## Counting crossings, cells and stripes

**On "pitch 2F".** $F$ is half the line pitch. A mat of $n_w$ wordlines and $n_b$ bitlines, both at pitch $2F$, has $n_w n_b$ crossings of area $4F^2$ each. If a fraction $f$ of them holds one cell each, the mat area per cell is

$$a_{\text{cell}}=\frac{4F^2\,n_w n_b}{f\,n_w n_b}=\frac{4F^2}{f}.$$

**On the values of $f$.** Each value is the fraction of crossings that hold a cell.

- *Folded:* both bitlines of a sensing pair lie in the same mat. A raised wordline may connect a cell to one of them, because the other supplies the reference. Hence $f\le 1/2$ and $a_{\text{cell}}\ge 8F^2$, with equality at one cell per pair and wordline.
- *Open, every third wordline for isolation:* the reference lies in a neighbouring mat, so a wordline may serve every bitline. Two wordlines in three do so: $f=2/3$, $a_{\text{cell}}=6F^2$.
- *Open, every crossing filled:* $f=1$, $a_{\text{cell}}=4F^2$.

**The example.** A model vertical-channel array has $F$ = 15 nm, $n_w$ = 512 and $n_b$ = 1024. Its repeating block is one mat plus one sense-amplifier stripe, which spans the mat's width and has an assumed height $h$ = 4000 nm along the bitlines. The block stores $N$ = 524288 bits, one per cell, and the model chip consists of such blocks alone. What is $f$?

**Wrong attempt.** *This argument is faulty and its answer is wrong.*

1. The block area is $A=(2Fn_w+h)\,2Fn_b$.
2. The area per bit is $A/N$ = 1130 nm².
3. This is the cell area: $a_{\text{cell}}=A/N$.
4. So $f=4F^2/a_{\text{cell}}$ = 0.793, and the cell measures 5.04 $F^2$.

**The symptom.** An occupancy of 0.793 puts 415964 cells on the $n_w n_b$ crossings. The block stores 524288 bits, one per cell. The answer contradicts the bit count from which it was computed.

**The faulty line.** It is line 3. $A$ contains the stripe, which has no cells, so $A/N$ is the chip area per bit. The rule $4F^2/f$ divides up the mat alone.

**Mended derivation.** Remove the stripe before dividing:

$$a_{\text{cell}}=\frac{A-2Fn_b\,h}{N}=\frac{4F^2 n_w n_b}{N}.$$

This gives 900 nm², hence $f=4F^2/a_{\text{cell}}=N/(n_w n_b)$ = 1. Every crossing is filled, and the cell is a $4F^2$ cell.

With $N=f\,n_w n_b$, the two areas are related by

$$a_{\text{chip}}=\frac{A}{N}=\frac{4F^2}{f}\,(1+\sigma),\qquad \sigma=\frac{h}{2Fn_w}.$$

**Size of the error.** Here $\sigma$ = 0.260. The slip makes the cell area too large by the factor $1+\sigma$, an excess of 26.0 % or 234 nm² per cell. It makes the occupancy too low by the fraction $\sigma/(1+\sigma)$, which is 20.7 %. Both fractions depend on $h$ and on the mat's length $2Fn_w$, but not on $f$: the same stripe and mat length would distort an $8F^2$ or $6F^2$ array in the same proportion. These figures belong to the model with its assumed stripe height.

Line 3 of the wrong attempt equates $A/N$ with the cell area; the plot shows both against $n_w$, with every crossing filled and with $F$ = 15 nm and $h$ = 4000 nm held fixed. The gap between the two curves is the stripe's share, which shrinks as the mat grows longer. In short enough mats, the slip would make a $4F^2$ cell pass for a $6F^2$ or even an $8F^2$ cell.

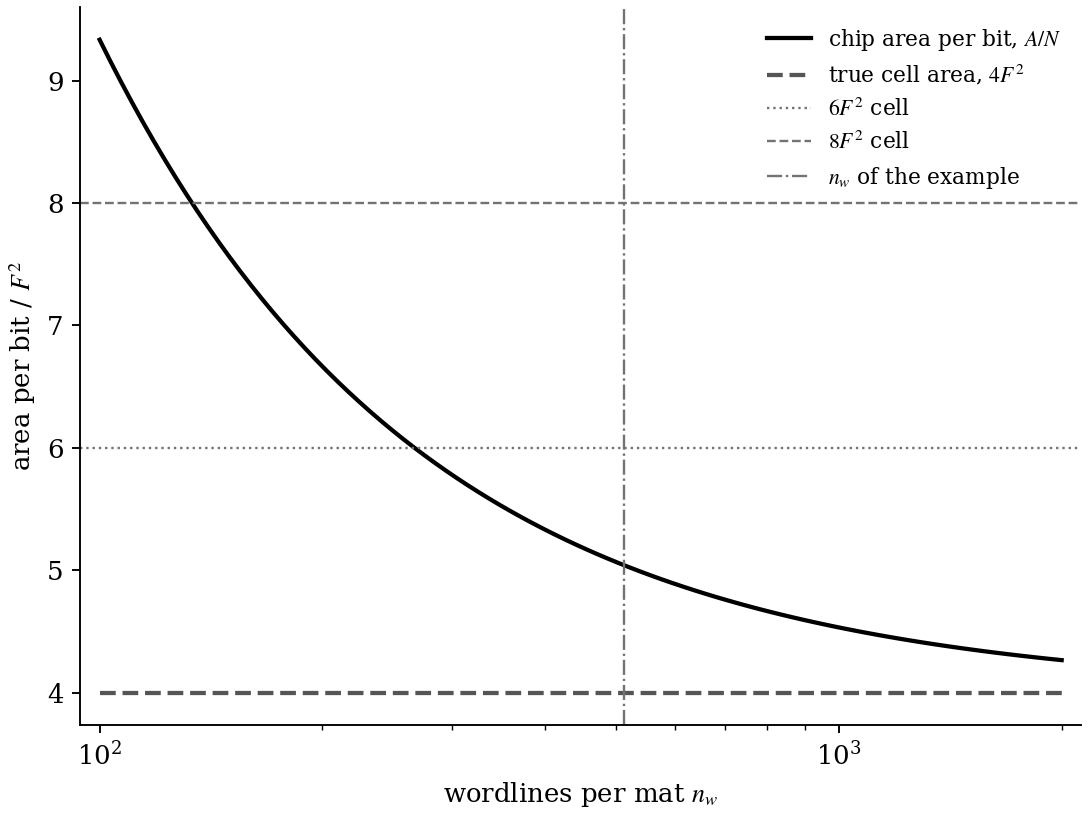

